**1. How can panel (b) reveal the local exponent $p=d\ln w/d\ln d$ of the stripe width $w$ against film thickness $d$?**

Write $w=w_{\rm law}(1+\delta)$, where $\delta$ is the plotted difference as a fraction. The law contributes ½, so for small $\delta$, $p\approx\tfrac12+d\delta/d\ln d$. The height of a curve doesn't matter, only its slope.

**2. Where below 30 nm does the fully corrected width grow with exponent ½?**

At the bottom of the black curve, where its slope vanishes. The exponent agrees with the law just where the width disagrees most.

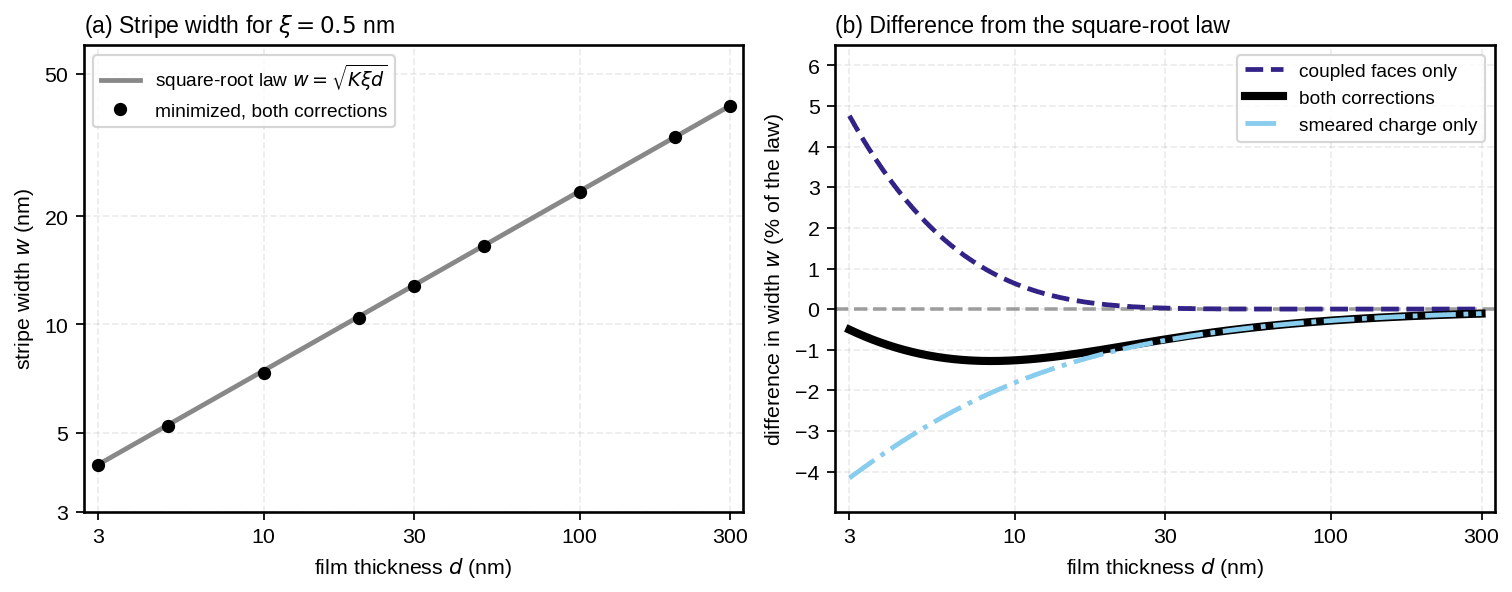

**3. What mean exponent does face coupling alone give between 3 and 10 nm?**

Read the drop of the dashed curve, turn it into a fraction and divide by $\ln(10/3)\approx1.20$. Subtracting the result from ½ leaves $p\approx0.47$. Coupling makes the thinnest films' stripes relatively wide, so growth from there is slower.

**4. Would a measured exponent of 0.49 over that range show that both corrections are negligible?**

No. The black curve gives about 0.49, yet the light-blue curve alone gives 0.52. Charge smeared by finite wall thickness steepens the growth; face coupling flattens it. In this model ferroelectric, with energy minimized among straight stripes and linear response assumed, a near-½ exponent can come from two opposing slopes.